\section*{Self-discharge of a floating cell capacitor and the area that cancels}

A storage capacitor is charged to $V_i$ and then disconnected. Its voltage $V(t)$ falls because charge leaks through the dielectric. The question is how the droop changes when the electrode area is enlarged with the same film.

\subsection*{Premises and model values}

The capacitance per area $c$ is constant, the film is uniform, and the dielectric is the only leakage path. The counter electrode is held at zero potential, and a positive current density $J$ discharges the storage electrode. The leakage law is
\begin{equation}
J(V)=J_0\,e^{V/v},
\label{eq:law}
\end{equation}
where $J_0$ is a current density and $v$ a voltage scale.

This law needs $V$ well above $v$. A film with $J=2J_0\sinh(V/v)$, whose current vanishes at $V=0$ as it must, obeys
\begin{equation}
J=J_0\,e^{V/v}\left(1-e^{-2V/v}\right),
\end{equation}
and the bracket approaches 1 as $V/v$ grows.

The example is a model cell of the ZrO$_2$ type, charged to 0.6 V at 358 K and left floating for 1 s. All film and cell parameters are assumed, with the leakage parameters taken to apply at this temperature:
\begin{itemize}
\item capacitance per area $c$: 0.06 F/m$^2$;
\item leakage prefactor $J_0$: 1 nA/cm$^2$;
\item voltage scale $v$: 0.08 V;
\item electrode area $A_r$ of a reference cell: 0.1 $\mu$m$^2$;
\item electrode area $A$ of an enlarged cell: 0.2 $\mu$m$^2$, twice the reference area;
\item lowest voltage $V_m$ that still counts as a stored state: 0.45 V.
\end{itemize}
For $V\ge V_m$ the bracket above differs from 1 by at most 13.0 parts per million, so the exponential law is used in this range.

\subsection*{A wrong attempt}

\textbf{The derivation in this section is wrong, and so is its answer.}

The leakage current of the reference cell is known:
\begin{equation}
I_r(V)=J_0A_r\,e^{V/v}.
\end{equation}
The enlarged cell has the capacitance $cA$. The attempt inserts this capacitance and keeps the known current:
\begin{equation}
cA\,\frac{dV}{dt}=-J_0A_r\,e^{V/v}
\qquad\mbox{(wrong)}.
\label{eq:wrongbalance}
\end{equation}
Separating the variables and integrating from $V_i$ at $t=0$ gives
\begin{equation}
V_w(t)=-v\ln\left[e^{-V_i/v}+\frac{A_r}{A}\,\frac{J_0t}{cv}\right]
\qquad\mbox{(wrong)}.
\label{eq:wronganswer}
\end{equation}
For the enlarged cell this yields 0.515 V after 1 s. The time to reach $V_m$ comes out as 2.93 s, and the attempt concludes that doubling the electrode area doubles the retention time.

\subsection*{The symptom}

Take two reference cells with the same film, both charged to $V_i$ and both floating. They obey the same equation from the same starting value, so their voltages are equal at every instant. For each of them $A=A_r$, and equation (\ref{eq:wronganswer}) gives 0.475 V after 1 s.

Now join the two storage electrodes at the start by an ideal wire that adds no capacitance and no leakage. The two voltages stay equal even without the wire, so no current flows in it. The joined pair must therefore follow the same $V(t)$ as the separate cells.

The pair is also one capacitor of area $2A_r$, which is the area of the enlarged cell. For it, equation (\ref{eq:wronganswer}) gives 0.515 V. The attempt thus assigns two different voltages to the same electrodes at the same time.

\subsection*{The faulty line}

The integration is sound; the fault lies in equation (\ref{eq:wrongbalance}). Its left side describes the charge on the area $A$, while its right side collects leakage from the area $A_r$ alone. The current through a uniform film is the integral of $J$ over the whole electrode:
\begin{equation}
I(V)=\int_A J(V)\,dA'=J_0A\,e^{V/v}.
\label{eq:current}
\end{equation}
At any given voltage the attempt leaves out the fraction $1-A_r/A$ of this current, which is one half for the enlarged cell.

\subsection*{The mended derivation}

The stored charge is $Q=cAV$, and charge conservation requires $dQ/dt=-I$. With equation (\ref{eq:current}) this becomes
\begin{equation}
cA\,\frac{dV}{dt}=-J_0A\,e^{V/v}.
\end{equation}
The area cancels:
\begin{equation}
c\,\frac{dV}{dt}=-J_0\,e^{V/v}.
\label{eq:ode}
\end{equation}
Separate the variables and integrate from the start to time $t$:
\begin{equation}
\int_{V(t)}^{V_i}e^{-V'/v}\,dV'=\frac{J_0t}{c}.
\end{equation}
The integral on the left equals $v\left(e^{-V(t)/v}-e^{-V_i/v}\right)$. Solving for $V(t)$ gives
\begin{equation}
V(t)=-v\ln\left[e^{-V_i/v}+\frac{J_0t}{cv}\right].
\label{eq:answer}
\end{equation}
Taking the factor $e^{-V_i/v}$ out of the bracket shows the logarithmic droop:
\begin{equation}
V_i-V(t)=v\ln\left(1+\frac{t}{\tau}\right),
\qquad
\tau=\frac{cv}{J_0}\,e^{-V_i/v}.
\label{eq:droop}
\end{equation}
In the model cell $\tau$ is 0.265 s. Setting $V(t_m)=V_m$ in equation (\ref{eq:answer}) gives the retention time
\begin{equation}
t_m=\frac{cv}{J_0}\left(e^{-V_m/v}-e^{-V_i/v}\right).
\label{eq:retention}
\end{equation}

None of these results contains the area. The joined pair and the separate cells now have the same voltage, so the contradiction is gone. The lost charge $cA\,(V_i-V)$ does grow with area, but the stored charge $cAV_i$ grows in the same proportion.

\subsection*{The size of the error}

For the enlarged cell, charged to 0.6 V at 358 K, the two calculations compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Mended & Wrong \\
\hline
Voltage after 1 s (V) & 0.475 & 0.515 \\
Droop after 1 s (mV) & 125 & 84.7 \\
Time to reach $V_m$ (s) & 1.47 & 2.93 \\
\hline
\end{tabular}
\end{center}

The attempt places the voltage 40.2 mV too high, which hides 32 percent of the droop. With $r=A/A_r$, subtracting equation (\ref{eq:answer}) from equation (\ref{eq:wronganswer}) gives the voltage error
\begin{equation}
V_w-V=v\ln\frac{1+t/\tau}{1+t/(r\tau)}.
\label{eq:error}
\end{equation}
With $x=t/\tau$, the derivative of this logarithm is
\begin{equation}
\frac{d}{dx}\ln\frac{1+x}{1+x/r}=\frac{r-1}{(1+x)(r+x)}.
\end{equation}
For $r>1$ it is positive, so the error grows with time. The logarithm tends to $\ln r$ for large $x$, so the error stays below $v\ln r$, here 55.5 mV.

The wrong balance replaces $J_0$ by $J_0/r$, and equation (\ref{eq:retention}) then returns $r\,t_m$. The wrong time is too long by the factor $r$, whatever the values of $c$, $J_0$, $v$, $V_i$ and $V_m$. For a cell smaller than the reference, $r<1$, and the same slip makes the predicted retention time too short.

Time $t$ is varied in the plot of the mended voltage $V$ and the wrong voltage $V_w$ for the enlarged cell, with $A/A_r=2$, $V_i$ = 0.6 V, $c$ = 0.06 F/m$^2$, $J_0$ = 1 nA/cm$^2$ and $v$ = 0.08 V held fixed. Both curves start at $V_i$ and separate as the cell discharges, the wrong one staying above the mended one. The mended curve crosses $V_m$ at 1.47 s, the wrong one only at 2.93 s.

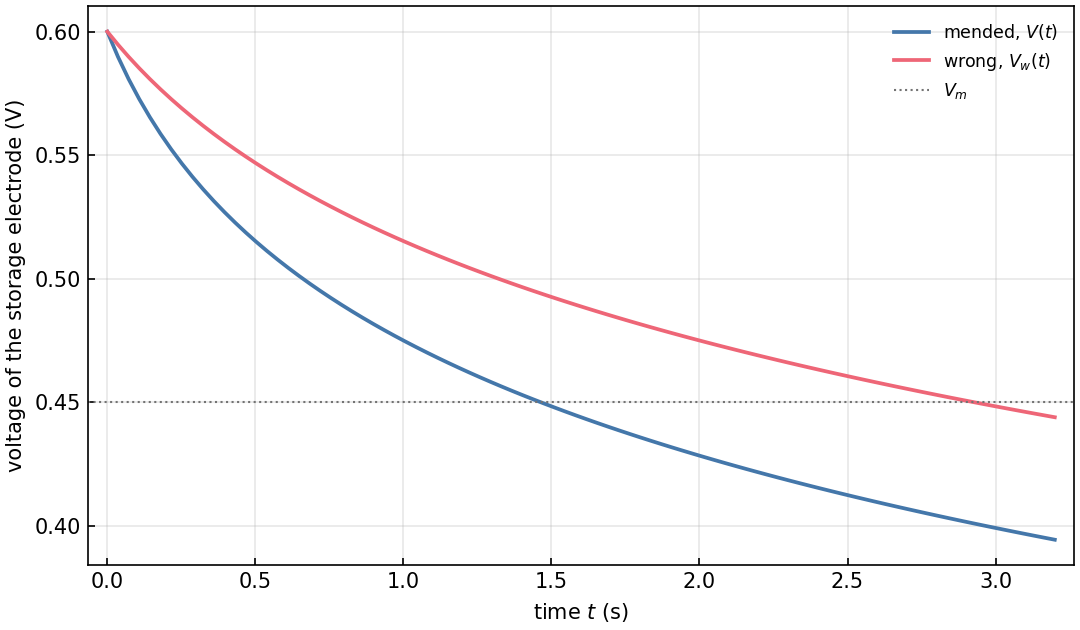

